Accidental predissociation through an intermediate level

A bound level of a diatomic molecule that has no matrix element with a dissociation continuum can still dissociate if it is coupled to a second bound level that has one. The first level then borrows a width from the second. We derive the complex energies of the pair, the borrowed width and the absorption profile.

Premises

Write the molecular Hamiltonian as ℋ = ℋ₀ + V. The eigenstates of ℋ₀ are Born–Oppenheimer products of an electronic, a vibrational and a rotational function. The operator V contains the terms that connect different electronic states: the action of the nuclear kinetic energy on the electronic functions, and the spin–orbit interaction. Nuclear spin is left out and there are no external fields. Then ℋ conserves the total angular momentum J, its space-fixed projection and the parity, and each set of these quantum numbers can be treated separately. Within one set we adopt four premises.

(i) The states retained are two bound levels |1⟩ and |2⟩, belonging to different electronic states, and one continuum |ε⟩ of a third electronic state. They are mutually orthogonal. The bound levels are normalised to unity and have energies E₁ and E₂, which include any diagonal part of V. The continuum has energy ε and is normalised by ⟨ε|ε′⟩ = δ(ε − ε′).

(ii) The couplings are

⟨1|V|2⟩ = H,   ⟨2|V|ε⟩ = W,   ⟨1|V|ε⟩ = 0,   (1)

and V has no elements within the continuum. The phases of |2⟩ and |ε⟩ are chosen so that H and W are real and positive.

(iii) W is independent of ε. The continuum extends from −L to L, and the limit L → ∞ is taken at fixed E₁ and E₂.

(iv) Spontaneous emission is left out, so that level 1 is stable when H = 0.

The detuning and the mean energy are defined by Δ = E₁ − E₂ and Ē = (E₁ + E₂)/2. A complex energy z is assigned the width γ = −2 Im z. The squared modulus of exp(−izt/ħ) then decays as exp(−γt/ħ), with lifetime ħ/γ. All widths are full widths.

Eliminating the continuum

Let the molecule be in |1⟩ at t = 0. Its later state follows from the resolvent (z − ℋ)⁻¹, taken with Im z > 0. Call the components of (z − ℋ)⁻¹|1⟩ along the three kinds of state g₁, g₂ and f(ε). Applying z − ℋ to this vector must return |1⟩, and projection on each basis state gives

(z − E₁)g₁ − Hg₂ = 1,
(z − E₂)g₂ − Hg₁ − W ∫ f(ε) dε = 0,
(z − ε)f(ε) − Wg₂ = 0.   (2)

The third equation gives f(ε) = Wg₂/(z − ε). The integral term of the second then becomes −Σ(z)g₂, where

Σ(z) = W² ∫ dε/(z − ε) = W²[ln(z + L) − ln(z − L)].

As L → ∞ the ratio of the moduli of z + L and z − L tends to one. Because z lies in the upper half plane, the argument of z + L tends to 0 and that of z − L to π. Hence

Σ = −iπW² = −iΓ/2,   Γ = 2πW².   (3)

For H = 0 level 2 therefore has the complex energy E₂ − iΓ/2, and Γ is its predissociation width. The first two equations of (2) now read (z − M)g = (1, 0)ᵀ, with g = (g₁, g₂)ᵀ and the matrix, written by rows,

M = [ E₁, H ; H, E₂ − iΓ/2 ].   (4)

No expansion in H or W has been made. Inverting z − M gives

g₁(z) = (z − E₂ + iΓ/2)/[(z − E₁)(z − E₂ + iΓ/2) − H²].   (5)

The amplitude for remaining in |1⟩ at time t > 0 is

c₁(t) = (i/2π) ∫ g₁(z) exp(−izt/ħ) dz,

where the path runs from left to right above the real axis. Expression (5) continues g₁ into the lower half plane, where the path can be closed clockwise. If the two poles z₊ and z₋ are distinct, with residues r₊ and r₋, the residue theorem gives

c₁(t) = r₊ exp(−iz₊t/ħ) + r₋ exp(−iz₋t/ħ),
r± = (z± − E₂ + iΓ/2)/(z± − z∓).   (6)

The complex energies

The poles are the eigenvalues of M, the roots of

(z − E₁)(z − E₂ + iΓ/2) = H².

Introduce the complex detuning D = Δ + iΓ/2, which is the difference of the diagonal elements of M. Their mean is Ē − iΓ/4 = E₁ − D/2. If y is z minus this mean, the two factors on the left are y − D/2 and y + D/2, so that y² = D²/4 + H². Thus

z± = Ē − iΓ/4 ± √[(Δ + iΓ/2)²/4 + H²].   (7)

The square root cancels in z₊ + z₋, so the two widths add up to Γ for every H and Δ. The coupling shares out the width of level 2 between the two poles.

To find the share, let u = (u₁, u₂)ᵀ be an eigenvector of M with eigenvalue z, so that u†Mu = z u†u. The real symmetric part of M contributes a real number to the left side, and the element −iΓ/2 contributes −i(Γ/2)|u₂|². Taking imaginary parts,

γ = Γ |u₂|²/(|u₁|² + |u₂|²).   (8)

Each width is Γ times the fraction of level 2 in the eigenvector. For H > 0 neither component can vanish, since the eigenvalue equation would then force the other to vanish too. Both widths therefore lie strictly between 0 and Γ, and c₁(t) decays to zero: level 1 dissociates.

Weak coupling and the borrowed width

Suppose that 4H² < |D|² = Δ² + Γ²/4, and let w = √(1 + 4H²/D²) be the root with positive real part. The two energies (7) can be labelled by the levels to which they reduce as H → 0:

z₁ = E₁ + (D/2)(w − 1),   z₂ = E₂ − iΓ/2 − (D/2)(w − 1).   (9)

Under the stated condition the binomial series w = 1 + 2H²/D² − 2H⁴/D⁴ + … converges, and

z₁ = E₁ + H²/D − H⁴/D³ + ….   (10)

Since 1/D = (Δ − iΓ/2)/(Δ² + Γ²/4), the term in H² gives level 1 a shift δ₁ and a width γ₁:

δ₁ ≈ H²Δ/(Δ² + Γ²/4),   γ₁ ≈ H²Γ/(Δ² + Γ²/4).   (11)

The shift has the sign of Δ, so level 1 is pushed away from level 2. The quantity γ₁ is the borrowed width, and the other pole keeps Γ − γ₁.

The next term of (10) measures the accuracy of (11). With Im(1/D³) = −(Γ/2)(3Δ² − Γ²/4)/|D|⁶,

γ₁ = (H²Γ/|D|²)[1 − H²(3Δ² − Γ²/4)/|D|⁴ + …].   (12)

The second term in the bracket is at most 3H²/|D|² in magnitude. Weak coupling therefore means H² ≪ Δ² + Γ²/4, a condition that either a large detuning or a large Γ can satisfy.

Inserting (9) in (6), with z₁ − z₂ = Dw, gives the residues

r₁ = (w + 1)/(2w),   r₂ = (w − 1)/(2w) ≈ H²/D².   (13)

For weak coupling r₂ is small and belongs to the faster decay. The population of level 1 then follows exp(−γ₁t/ħ), up to terms of order H²/|D|².

As a function of Δ, the borrowed width (11) is a Lorentzian of full width Γ and height 4H²/Γ, with wings H²Γ/Δ². The dissociation rate is thus largest where the two levels happen to coincide, which is the sense in which the predissociation is accidental.

Coincident levels

At Δ = 0 the square root in (7) is √(H² − Γ²/16), which is real or imaginary according as H is larger or smaller than Γ/4.

For H > Γ/4,

z± = E₁ ± √(H² − Γ²/16) − iΓ/4.   (14)

The poles have different positions and the same width Γ/2. By (8), both eigenvectors contain the two levels in equal parts.

For H < Γ/4 both poles have the real part E₁, and their widths are

γ₁ = Γ/2 − √(Γ²/4 − 4H²),   γ₂ = Γ/2 + √(Γ²/4 − 4H²).   (15)

Their product is 4H². For H ≪ Γ/4 the larger width approaches Γ, so that γ₁ ≈ 4H²/Γ, in agreement with (11).

At H = Γ/4 the poles merge into a double pole at E₁ − iΓ/4. The residue at this pole replaces (6) by

c₁(t) = (1 + Γt/4ħ) exp(−iE₁t/ħ − Γt/4ħ).

Now hold H fixed and raise Γ. The common width Γ/2 grows until it reaches 2H at Γ = 4H. Beyond this point γ₂ continues to grow, so γ₁ = 4H²/γ₂ falls. The borrowed width at coincidence therefore cannot exceed 2H, and for Γ > 4H a faster decay of the intermediate level makes the narrow component live longer.

The absorption profile

Add the premise that weak light excites the molecule from a single sharp lower level, which has a transition moment to |1⟩ and none to |2⟩ or |ε⟩. By the golden rule, the line strength is distributed over the final energy E according to

S(E) = ⟨1|δ(E − ℋ)|1⟩ = −(1/π) Im g₁(E),

which has unit area because |1⟩ is normalised. With x = E − E₁, equation (5) reads g₁ = (x + D)/[x(x + D) − H²]. Multiplying above and below by the complex conjugate of the denominator leaves a numerator whose imaginary part is −H²Γ/2. Hence

S = (H²Γ/2π)/{[x(x + Δ) − H²]² + Γ²x²/4}.   (16)

At Δ = 0 this becomes

S = (H²Γ/2π)/[x⁴ + (Γ²/4 − 2H²)x² + H⁴].   (17)

The denominator is a quadratic in x² with its minimum at x² = H² − Γ²/8. The profile therefore has two maxima, at

x = ±√(H² − Γ²/8),   (18)

when H > Γ/√8, and a single maximum at x = 0 otherwise. In the interval Γ/4 < H ≤ Γ/√8 the poles have already separated, but their contributions overlap in one peak.

For H ≫ Γ, put x = ±H + s with s of order Γ. The denominator of (17) tends to 4H²(s² + Γ²/16), and

S ≈ (Γ/8π)/(s² + Γ²/16).

The spectrum consists of two Lorentzian lines, each of width Γ/2 and area 1/2.

For H < Γ/4 the denominator factorises as (x² + γ₁²/4)(x² + γ₂²/4), because γ₁ + γ₂ = Γ and γ₁γ₂ = 4H². If H ≪ Γ/4 and |x| ≪ Γ, the second factor can be replaced by Γ²/4, and

S ≈ (γ₁/2π)/(x² + γ₁²/4),   γ₁ ≈ 4H²/Γ.

In this limit the whole line strength lies in one narrow Lorentzian line.

Numerical illustration: a model of CO E ¹Π, v = 1

Let level 1 stand for a rotational level of E ¹Π, v = 1 of CO, and level 2 for the level of the same J and parity in one vibrational state of k ³Π. All parameters below are assumed, and the results are those of the model, not measured properties of CO. Energies are quoted as wavenumbers, that is, divided by hc.

The coupling H is taken to be the spin–orbit interaction. It conserves Ω, the projection of the electronic angular momentum on the internuclear axis, and so connects ¹Π with the Ω = 1 component of ³Π. The model describes the triplet in Hund's case (a) and retains this one component. Both series of levels are rigid rotors, E₁ = T₁ + B₁J(J + 1) and E₂ = T₂ + B₂J(J + 1) with J ≥ 1, so that

Δ(J) = −(T₂ − T₁) + (B₁ − B₂)J(J + 1).   (19)

We assume B₁ = 2.0 cm⁻¹, B₂ = 1.25 cm⁻¹ and T₂ − T₁ = 42 cm⁻¹, which places the coincidence at J = 7. We also assume H = 1 cm⁻¹ and Γ = 10 cm⁻¹, both independent of J. Since H < Γ/4, equation (9) applies at every J. The table compares the width obtained from (9) with the weak-coupling width (11); the lifetime ħ/γ₁ is calculated from the former.

J | Δ (cm⁻¹) | γ₁ from (9) (cm⁻¹) | γ₁ from (11) (cm⁻¹) | lifetime (ns)
2 | -37.5 | 0.00697 | 0.00699 | 0.761
5 | -19.5 | 0.0245 | 0.0247 | 0.217
6 | -10.5 | 0.0727 | 0.0739 | 0.0730
7 | 0 | 0.417 | 0.400 | 0.0127
8 | 12.0 | 0.0583 | 0.0592 | 0.0910
9 | 25.5 | 0.0147 | 0.0148 | 0.360
12 | 75.0 | 0.00177 | 0.00177 | 3.00

Although neither coupling depends on J, the level J = 7 dissociates 60 times as fast as J = 2 and 236 times as fast as J = 12. At J = 7 the width from (9) exceeds 4H²/Γ by 4.4 percent, of which the correction term in (12) accounts for 4.0 percentage points. The second pole has the width 9.58 cm⁻¹ and the residue −0.0455, and the profile has a single maximum.

If the assumed width of the triplet level is lowered to Γ = 1 cm⁻¹ at the same H, then H > Γ/√8 and the J = 7 line becomes a doublet. By (14) its poles lie at ±0.968 cm⁻¹ from E₁, and by (18) its maxima lie at ±0.935 cm⁻¹. Each pole has the width 0.500 cm⁻¹, which is larger than the 0.417 cm⁻¹ borrowed from the broader intermediate level.

Which width of the intermediate level lends the most to level 1? The figure shows the widths of the two poles, from (14) and (15), as functions of Γ at Δ = 0 and H = 1 cm⁻¹: they rise together as Γ/2 and part at Γ = 4H = 4.0 cm⁻¹, where γ₁ reaches its greatest value, 2H = 2.0 cm⁻¹. Beyond this point γ₂ approaches Γ, while γ₁ falls and approaches the weak-coupling result 4H²/Γ from above.

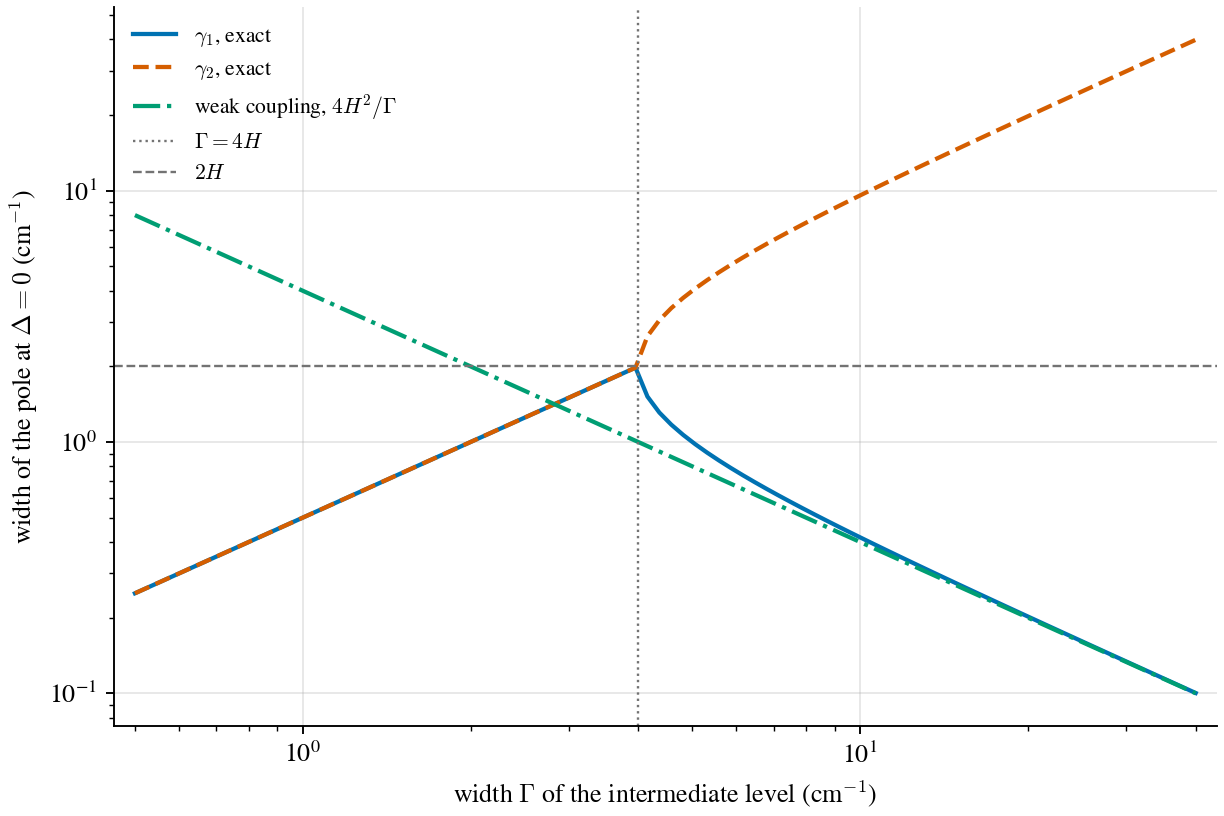

